Appendix A. Gate voltage mistaken for stack voltage in an interlayer/high-k stack

The attempt in Section A.2 is wrong. It divides the gate voltage between the two dielectric layers, whereas the quantity to be divided is the voltage across the stack. The two differ by the flat-band voltage and by the potential drop in the substrate.

A.1 Model and conventions

A planar capacitor consists of a metal gate, a high-k layer of HfSiO (layer 2, thickness t₂ = 3 nm), an interlayer of SiON (layer 1, thickness t₁ = 1 nm) and a p-type semiconductor substrate, in that order. The two layers are modelled as uniform linear dielectrics with assumed relative permittivities k₁ = 4.5 and k₂ = 15. All numerical results belong to this model and its assumed parameters, and are not properties of the materials named.

The substrate is grounded and the temperature is T = 300 K. The gate voltage is V_G = 2.5 V under accelerated stress and V_G = 1.0 V in operation. The premises are these:

(a) The problem is static and one-dimensional.
(b) There is no charge inside either dielectric, at their common interface or in states at the substrate surface, and no interface carries a dipole layer.
(c) No current flows through the stack, and the substrate, including its inversion layer, is in equilibrium.
(d) The gate is an ideal metal whose charge lies in a sheet at its surface.

The coordinate x runs from the gate into the substrate, and fields are positive in that direction. The electrostatic potential φ is zero in the neutral bulk, ψ_s at the substrate surface and φ_g at the gate. The stack voltage is the drop across the two dielectrics, V = φ_g − ψ_s. The flat-band voltage V_FB is the gate voltage at which ψ_s = 0 and the substrate is neutral throughout; its assumed value is V_FB = −0.5 V. The elementary charge is q, the vacuum permittivity ε₀ and the Boltzmann constant k_B. An asterisk marks a result of the wrong attempt.

A.2 The attempt (wrong)

The internal interface is uncharged, so the displacement is the same on both sides of it:

k₁E₁ = k₂E₂.   (W1)

The field in each layer is uniform, and the two voltage drops are set equal to the applied voltage:

E₁t₁ + E₂t₂ = V_G.   (W2)

Eliminating E₂ gives

E₁* = V_G/t_e,   E₂* = (k₁/k₂)E₁*,   (W3, wrong)

where t_e = t₁ + t₂k₁/k₂ = 1.90 nm is the thickness of interlayer material that has the same capacitance per area as the stack.

At the stress voltage the wrong answer is E₁* = 13.2 MV/cm in the interlayer and E₂* = 3.95 MV/cm in the high-k layer. The corresponding drops are 1.32 V and 1.18 V.

A.3 The symptom

Three checks fail to expose the error. The displacement is continuous, the field ratio is k₂/k₁, and for k₁ = k₂ the result reduces to a voltage divided by the total thickness. All three would hold with any other voltage in the numerator of (W3), so they cannot tell whether V_G is the right one. That the two drops add up to V_G is no check either, since (W2) imposed it.

A test of the numerator has to involve the substrate. Nothing in the attempt restricts V_G, so it must also hold at V_G = V_FB. There the substrate is neutral and its field is zero. By premise (b) the displacement is continuous across the substrate surface, and Gauss's law requires

E₁ = E₂ = 0 at V_G = V_FB.   (1)

The attempt gives instead

E₁* = V_FB/t_e = −2.63 MV/cm at V_G = V_FB.

Such a field needs a charge per area of −k₁ε₀E₁* on the substrate side, which amounts to 6.54 × 10¹² positive elementary charges per cm². The substrate is neutral, and premise (b) provides no other place for that charge. A field without a source at flat band is the symptom.

The contradiction also shows what kind of term is missing. Equation (W3) vanishes at V_G = 0, while the true field vanishes at V_G = V_FB. A change of thickness or permittivity rescales (W3) without moving its zero, so no adjustment of t_e can remove the disagreement. The fault lies in the voltage.

A.4 The faulty line

The faulty line is (W2). Its left side is the integral of the field across the dielectrics, which is the electrostatic potential difference V. Its right side is a terminal voltage, which measures a difference of electrochemical potentials. With μ_g and μ_s the Fermi levels of gate and substrate,

qV_G = μ_s − μ_g.   (2)

To relate the two voltages, write the local vacuum level of an electron as U₀ − qφ, where U₀ is its value in the bulk of the substrate. It is continuous because there are no dipole layers. Each Fermi level lies one work function below the local vacuum level. With W_g the work function of the gate and W_s that of the neutral substrate,

μ_s = U₀ − W_s,   μ_g = U₀ − qφ_g − W_g.

Inserting these in (2) and using φ_g = ψ_s + V gives

V_G = (W_g − W_s)/q + ψ_s + V.

At flat band ψ_s = 0, and V = 0 by (1). The first term is therefore V_FB, and the voltage balance reads

V_G = V_FB + ψ_s + V.   (3)

Line (W2) drops the offset

δ = V_G − V = V_FB + ψ_s.   (4)

The flat-band test detects the first part of this offset. The second part remains even for a gate with V_FB = 0, because the substrate has to bend its bands to hold the charge on which the field ends.

A.5 The mended derivation

Line (W1) stands, and (W2) is replaced by the integral of the field between the two surfaces of the stack:

k₁E₁ = k₂E₂,   E₁t₁ + E₂t₂ = V.   (5)

Substituting E₂ = (k₁/k₂)E₁ in the second equation gives E₁(t₁ + t₂k₁/k₂) = V. Hence

E₁ = V/(t₁ + t₂k₁/k₂),   E₂ = (k₁/k₂)E₁,   with V = V_G − V_FB − ψ_s.   (6)

For k₁ < k₂ the low-k interlayer carries the field of larger magnitude, whatever the thicknesses. In the model E₁/E₂ = 3.33. The interlayer makes up 25 % of the thickness and takes the fraction t₁/t_e = 52.6 % of the stack voltage. The common displacement is

D = k₁ε₀E₁ = CV,   C = k₁ε₀/t_e,   (7)

where C is the series capacitance per area, 1/C = t₁/(k₁ε₀) + t₂/(k₂ε₀).

Equation (6) still needs ψ_s, which follows from Poisson's equation in the substrate. The model substrate has an assumed relative permittivity k_s = 12 and an assumed density N_A = 10¹⁸ cm⁻³ of fully ionised acceptors. Its conduction band is parabolic, with an assumed effective density of states N_C = 3 × 10¹⁹ cm⁻³, and in the bulk its edge lies an assumed ζ = 1.0 eV above the Fermi level. Carrier densities are taken as local functions of the potential, with Fermi–Dirac statistics for the electrons and Boltzmann statistics for the holes. With u = qφ/(k_BT) and η₀ = −ζ/(k_BT),

n = N_C F(1/2, η₀ + u),   p = p₀ exp(−u).

Bulk neutrality fixes p₀ = N_A + N_C F(1/2, η₀). The Fermi–Dirac integral is

F(j, η) = [1/Γ(j + 1)] ∫ yʲ dy/[1 + exp(y − η)],

with y running from 0 to ∞, and it obeys dF(3/2, η)/dη = F(1/2, η).

The charge density is ρ = q(p − n − N_A). Since E = −dφ/dx, Poisson's equation k_sε₀ dE/dx = ρ becomes k_sε₀E dE = −ρ dφ. Integrate from the bulk, where E and φ vanish, to the surface, where k_sε₀E = D and u = u_s = qψ_s/(k_BT). The result is

D(ψ_s) = sgn(ψ_s) √[2k_sε₀k_BT G(u_s)],   (8)

G(u) = p₀[exp(−u) − 1] + N_A u + N_C[F(3/2, η₀ + u) − F(3/2, η₀)].

Combining (3), (7) and (8) leaves one equation for the surface potential:

V_G = V_FB + ψ_s + D(ψ_s)/C.   (9)

The derivative dG/du = N_A + n − p has the sign of u, and G(0) = 0, so D increases with ψ_s. The right side of (9) is then strictly increasing. Each gate voltage thus has a single solution, and ψ_s and δ both rise with V_G. At V_G = V_FB the solution is ψ_s = 0 and D = 0, so the mended result satisfies (1) and the symptom is gone.

A.6 Size of the error in the fields

Subtracting (6) from (W3) gives the absolute and relative errors:

E₁* − E₁ = δ/t_e,   (10)

E₁*/E₁ − 1 = E₂*/E₂ − 1 = δ/V = δ/(V_G − δ).   (11)

Both fields are wrong by the same factor, which is why their ratio survives the slip. Solving (9) at the two gate voltages gives the following values.

Quantity | Stress | Operation
Gate voltage V_G (V) | 2.5 | 1.0
Surface potential ψ_s (V) | 1.196 | 1.031
Offset δ (V) | 0.696 | 0.531
Stack voltage V (V) | 1.804 | 0.469
E₁, mended (MV/cm) | 9.49 | 2.47
E₁*, wrong (MV/cm) | 13.16 | 5.26
E₂, mended (MV/cm) | 2.85 | 0.74
E₂*, wrong (MV/cm) | 3.95 | 1.58
Relative error δ/V (%) | 38.6 | 113.4

Under stress the attempt overstates the interlayer field by 3.66 MV/cm, or 38.6 %. In operation the absolute error is smaller, 2.80 MV/cm, but the relative error is larger, because the stack voltage has fallen by a greater factor than the offset. To establish the field that the attempt claims for the stress condition, the substrate would need ψ_s = 1.26 V by (8), and the gate would need 3.26 V in place of 2.5 V.

The sign of the error in (10) is that of δ. The error vanishes where ψ_s = −V_FB, which in the model occurs at V_G = 0.192 V, and it is positive at every higher gate voltage.

Subtracting the flat-band voltage and nothing else passes the test (1) but does not mend the result. It uses V_G − V_FB = V + ψ_s as the stack voltage and leaves a relative error ψ_s/V. Under stress this gives an interlayer field of 15.8 MV/cm, too high by 66.3 %. That is worse than the original slip, since V_FB and ψ_s have opposite signs here and partly cancel in δ.

The mended interlayer field, plotted against gate voltage for t_e = 1.90 nm and T = 300 K, passes through zero at V_FB = −0.5 V and rises only slowly while the substrate depletes, then steeply once it inverts. The wrong result (W3) is a straight line that misses this zero, crosses the mended curve at V_G = 0.192 V and lies above it from there on. Subtracting only V_FB shifts the line to the correct zero, but leaves it too high by ψ_s/t_e at every gate voltage above flat band.

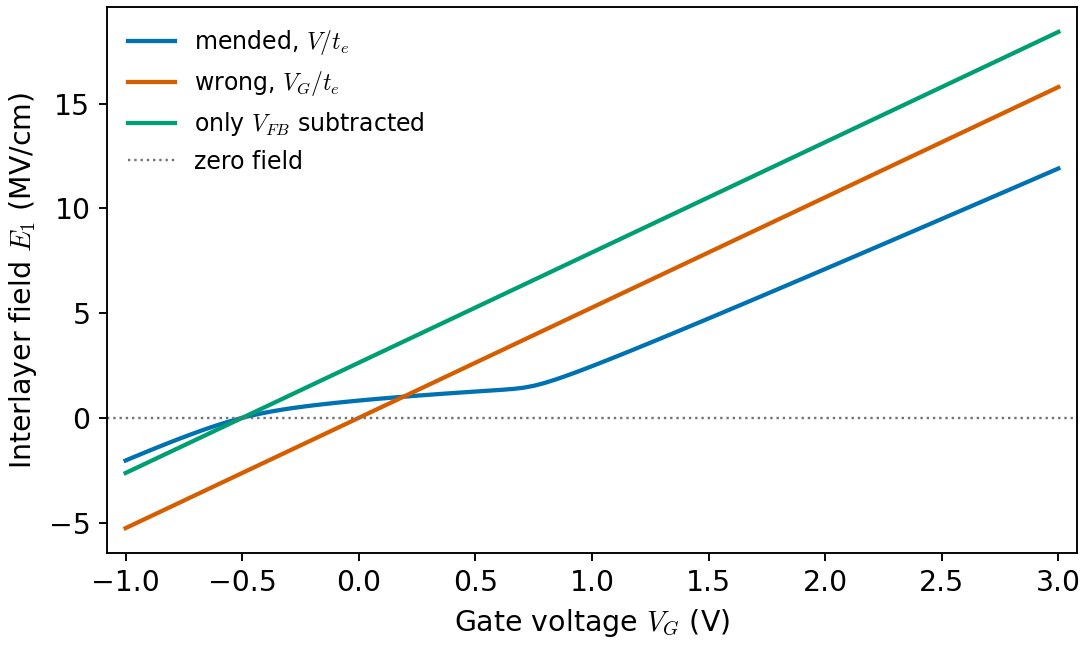

A.7 Size of the error in a lifetime projection

Take as a further premise that the time to breakdown is set by the interlayer field according to

τ = τ₀ exp(−γE₁),   (12)

where τ₀ is independent of voltage and the assumed coefficient γ = 2 cm/MV refers to the true field. A time to breakdown obtained under stress is then projected to operation by the factor

A = τ(op)/τ(stress) = exp(γ[E₁(stress) − E₁(op)]).   (13)

The mended fields give A = 1.3 × 10⁶.

Suppose first that the stress time is assigned to the wrong field E₁*, while the operating field is known correctly. By (10) and (13), the projected lifetime is too long by the factor

A*/A = exp[γδ(stress)/t_e] = 1500.   (14)

Suppose next that the slip is made at both voltages, with the same γ. The flat-band voltage then cancels in the difference of the fields, and the change in surface potential remains:

A*/A = exp(γ[ψ_s(stress) − ψ_s(op)]/t_e) = 5.7.   (15)

This factor exceeds one because ψ_s rises with V_G. Making the slip at both voltages therefore reduces the error of the projection without removing it, and in both cases the model stack is credited with a longer life than (12) gives it.